# Mass asymmetry, transparency and differential gain in a quantum well

**Premises for all problems.** A quantum well has one conduction subband and one valence subband. Both are parabolic in the in-plane wave number $k$, with positive masses $m_c$ and $m_v$ and spin degeneracy 2, and both extend without an upper limit in energy. Their edges lie at $E_c$ and $E_v$, with $E_g=E_c-E_v$. Each subband is in quasi-equilibrium at temperature $T$, with quasi-Fermi levels $F_c$ and $F_v$. The well is neutral and undoped, so electrons and holes have the same sheet density $N$. Optical transitions conserve $k$ and have no lifetime broadening.

**Notation.** $R=m_v/m_c$, $N_c=m_ck_BT/(\pi\hbar^2)$ and $u=N/N_c$. The gain $g$ is counted positive for amplification.

## Problem 1. Occupation of the band edges

Express the electron occupation $f_c$ of the conduction edge and the hole occupation $f_h$ of the valence edge through $u$ and $R$.

**Solution.** Per unit area, the number of conduction states with wave number below $k$ is $k^2/(2\pi)$, spin included. With $k^2=2m_cE/\hbar^2$, where $E$ is measured from the edge, the density of states is the constant $m_c/(\pi\hbar^2)$. Set $\eta_c=(F_c-E_c)/k_BT$ and $x=E/k_BT$. Then

$$N=N_c\int_0^\infty\frac{dx}{1+e^{x-\eta_c}}=N_c\Big[-\ln\!\big(1+e^{\eta_c-x}\big)\Big]_0^\infty=N_c\ln\!\big(1+e^{\eta_c}\big).$$

Hence $1+e^{\eta_c}=e^{u}$, and the edge occupation is

$$f_c=\frac{1}{1+e^{-\eta_c}}=1-\frac{1}{1+e^{\eta_c}}=1-e^{-u}.$$

For holes, set $\eta_h=(E_v-F_v)/k_BT$. The same steps apply with $m_v$ in place of $m_c$, so $N_c$ is replaced by $RN_c$:

$$f_h=1-e^{-u/R}.$$

For $R>1$ the same density fills the valence edge with holes less than it fills the conduction edge with electrons.

## Problem 2. Gain at the edge and the transparency condition

Let the momentum matrix element, the envelope overlap, the photon-energy factor and the well width be collected in a factor $K$ that does not depend on $N$, $k$ or the masses. Find the peak gain and the condition under which it vanishes.

**Solution.** A transition at wave number $k$ has the photon energy

$$E_g+\frac{\hbar^2k^2}{2m_c}+\frac{\hbar^2k^2}{2m_v}=E_g+\frac{\hbar^2k^2}{2m_r},\qquad m_r=\frac{m_cm_v}{m_c+m_v}=\frac{R}{1+R}\,m_c .$$

By the state count of Problem 1, the joint density of states is $m_r/(\pi\hbar^2)$ above $E_g$ and zero below. Stimulated emission is proportional to $f_cf_h$ and absorption to $(1-f_c)(1-f_h)$. Their difference is $f_c+f_h-1$, so with the constant $1/(\pi\hbar^2)$ absorbed in $K$,

$$g(k)=K\,m_r\,\big[f_c(k)+f_h(k)-1\big].$$

Both occupations fall as $k$ grows, so the gain is largest as $k\to0$. With the results of Problem 1 the peak gain is

$$g=K\,m_r\left(1-e^{-u}-e^{-u/R}\right).$$

It vanishes at the transparency density $N_{tr}=uN_c$, where

$$\boxed{e^{-u}+e^{-u/R}=1.}$$

This is the condition $f_c=1-f_h$, or $\eta_c=-\eta_h$, which means $F_c-F_v=E_g$.

From here on, $u$ denotes the root of this equation unless a variable density is named.

## Problem 3. The transparency density

(a) Show that the root is unique and rises with $R$. (b) Solve for $R=1$ and $R=2$. (c) Find the behaviour at large $R$.

**Solution (a).** As $u$ runs from 0 to infinity, the left side falls continuously and strictly from 2 to 0. It therefore equals 1 at one point. At fixed $u>0$ the term $e^{-u/R}$ grows with $R$, so the crossing moves to larger $u$.

**Solution (b).** For $R=1$ the equation is $2e^{-u}=1$, so $u=\ln2=$ 0.693.

For $R=2$ put $b=e^{-u/2}$. Then $b^2+b=1$, whose positive root is $b=(\sqrt5-1)/2$, and

$$u=-2\ln b=2\ln\frac{1+\sqrt5}{2},$$

which is 0.962.

**Solution (c).** Put $x=u/R$. The transparency equation reads $e^{-u}=1-e^{-x}$, so

$$\frac{u\,e^{u}}{R}=\frac{x}{1-e^{-x}}=x+\frac{x}{e^{x}-1}.$$

For $x>0$, the inequality $1-e^{-x}<x$ puts the middle expression above 1, and $e^x-1>x$ puts the last one below $1+x$. Therefore

$$R<u\,e^{u}<R+u .$$

The Lambert function $W$, defined for positive $y$ by $We^{W}=y$ with $W>0$, is increasing. This gives $W(R)<u<W(R+u)$. Its slope is $W'(y)=W/[y(1+W)]<1/y$, so by the mean value theorem

$$0<u-W(R)<\frac{u}{R}.$$

Since $u>W(R)$, the root grows without bound as $R\to\infty$. The upper bound on $ue^u$ can be written $u(e^u-1)<R$, so $u/R<1/(e^u-1)\to0$. Hence

$$u-W(R)\to0\qquad(R\to\infty).$$

## Problem 4. Differential gain at transparency

Find $dg/dN$ at transparency and isolate its dependence on the masses.

**Solution.** Let the density vary at fixed $T$, masses and $K$. Since $dN=N_c\,du$,

$$\frac{dg}{dN}=\frac{K\,m_r}{N_c}\left(e^{-u}+\frac{e^{-u/R}}{R}\right).$$

The ratio of reduced mass to $N_c$ is

$$\frac{m_r}{N_c}=\frac{\pi\hbar^2}{k_BT}\,\frac{R}{1+R}.$$

At transparency the slope is therefore

$$\boxed{\frac{dg}{dN}=\frac{\pi\hbar^2K}{k_BT}\,D(R),\qquad D(R)=\frac{R}{1+R}\left(e^{-u}+\frac{e^{-u/R}}{R}\right).}$$

The prefactor contains no mass. If both masses are scaled by one factor at fixed $T$ and $K$, then $N_{tr}$ scales by that factor and the slope at transparency stays the same.

For $R=1$ both exponentials equal $1/2$, so $D(1)=1/2$ for every equal-mass well. For $R=2$, with $b$ from Problem 3 and $e^{-u}=b^2=1-b$,

$$D(2)=\frac{2b^2+b}{3}=\frac{2-b}{3},$$

which is 0.461.

## Problem 5. The penalty grows with asymmetry

(a) Show that $D$ falls strictly with $R$ for $R\ge1$, and that $D(1/R)=D(R)$. (b) Find its form at large $R$.

**Solution (a).** Write $a=e^{-u}$ and $b=e^{-u/R}$. At transparency $a+b=1$, and by Problem 1 $a$ is the hole occupation $f_h$ and $b$ the electron occupation $f_c$. From the definitions, $R=\ln a/\ln b$. Inserting this,

$$D=\frac{Ra+b}{1+R}=\frac{a\ln a+b\ln b}{\ln a+\ln b}=\frac{-a\ln a-b\ln b}{-\ln(ab)} .$$

Replacing $R$ by $1/R$ exchanges $a$ and $b$, which leaves this expression unchanged. So $D(1/R)=D(R)$: a heavy conduction band costs as much slope as an equally heavy valence band.

For $R\ge1$ we have $a\le1/2$. As $R$ rises, $u$ rises by Problem 3, so $a$ falls. On $0<a<1/2$:

- the numerator has the derivative $\ln[(1-a)/a]>0$ with respect to $a$, so it falls as $a$ falls;
- the product $ab=a(1-a)$ falls as $a$ falls, so the positive denominator $-\ln(ab)$ rises.

Hence $D$ falls strictly from its value $1/2$ at $R=1$.

**Solution (b).** With $x=u/R$, the bounds of Problem 3 give $u/(1+x)<Ra<u$. Also $1-x<b<1$. Since $1/(1+x)>1-x$,

$$\left(1-\frac uR\right)\frac{1+u}{1+R}<D(R)<\frac{1+u}{1+R}.$$

Because $u/R\to0$, the ratio of $D$ to $(1+u)/R$ tends to 1:

$$D(R)\simeq\frac{1+u}{R},\qquad u\simeq W(R)\qquad(R\to\infty).$$

The upper bound also shows that $(1+u)/R$ lies above $D$ at every finite $R$.

The step from the full slope factor $D(R)$ to its large-$R$ form $(1+u)/R$ is plotted against the mass ratio, with $u$ the root of the transparency equation at each $R$. The full factor falls steadily from $1/2$ at $R=1$, while the large-$R$ form starts well above it and closes in as the asymmetry grows.

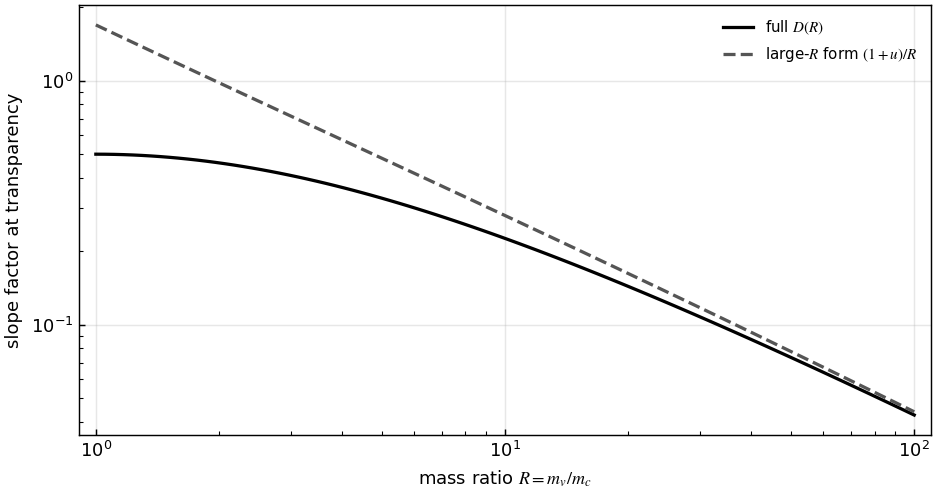

## Problem 6. A c-plane InGaN well

A model c-plane InGaN well has the assumed mass ratio $R=$ 8 and the assumed conduction mass $m_c=$ 0.2 $m_e$, where $m_e$ is the free-electron mass. The temperature is 300 K. Any polarization field along the growth axis is held fixed as $N$ varies, so that $K$ stays constant.

(a) Find $N_{tr}$. (b) Find the differential gain relative to an equal-mass well with the same $m_c$, $T$ and $K$. (c) Find the benefit of halving $m_v$ at fixed $m_c$, $T$ and $K$.

**Solution (a).** Start from the lower bound $u_0=W(8)=$ 1.6058. Newton's method for the transparency equation is

$$u_{n+1}=u_n+\frac{e^{-u_n}+e^{-u_n/8}-1}{e^{-u_n}+e^{-u_n/8}/8}.$$

It gives $u_1=$ 1.6681 and $u_2=$ 1.6695. The root to four figures is $u=$ 1.669.

The scale density is $N_c=$ 2.16 × 10¹² cm$^{-2}$, so

$N_{tr}=uN_c=$ 3.61 × 10¹² cm$^{-2}$.

The equal-mass well has $N_{tr}=N_c\ln2=$ 1.50 × 10¹² cm$^{-2}$. The asymmetry raises the transparency density by a factor of 2.41.

At transparency the conduction edge is occupied by electrons with probability $b=$ 0.812, and the valence edge by holes with probability $a=$ 0.188.

**Solution (b).** The slope factor is

$$D(8)=\frac{8a+b}{9},$$

which is 0.258. Relative to $D(1)=1/2$, the differential gain is multiplied by 0.515.

Two factors make up this ratio:

- The reduced mass rises from $m_c/2$ to $8m_c/9$, which multiplies the slope by 1.78.
- The bracket $e^{-u}+e^{-u/R}/R$ falls from 1 to 0.290.

The larger joint density of states thus recovers part of what the slower filling of the edges costs.

To first order, a small gain $\delta g$ above transparency needs the extra density $\delta N=\delta g/(dg/dN)$. This is 1.94 times as large as in the equal-mass well.

The large-$R$ form $(1+u)/R$ would give 0.334, which is 1.30 times the value of $D(8)$. At this mass ratio the full expression is the one to use.

**Solution (c).** Halving $m_v$ gives $R=4$. The root of $e^{-u}+e^{-u/4}=1$ and the resulting slope factor stand in the table beside the other cases.

| $R$ | $u=N_{tr}/N_c$ | hole occupation $a$ | $D(R)$ |
|---|---|---|---|
| 1 | 0.693 | 0.500 | 0.500 |
| 2 | 0.962 | 0.382 | 0.461 |
| 4 | 1.29 | 0.276 | 0.365 |
| 8 | 1.67 | 0.188 | 0.258 |

Going from $R=8$ to $R=4$ multiplies the transparency density by 0.772 and the differential gain by 1.42.

**Final answer.** For the model well with $R=8$, $N_{tr}=$ 3.61 × 10¹² cm$^{-2}$, and the differential gain at transparency is 0.515 of the equal-mass value.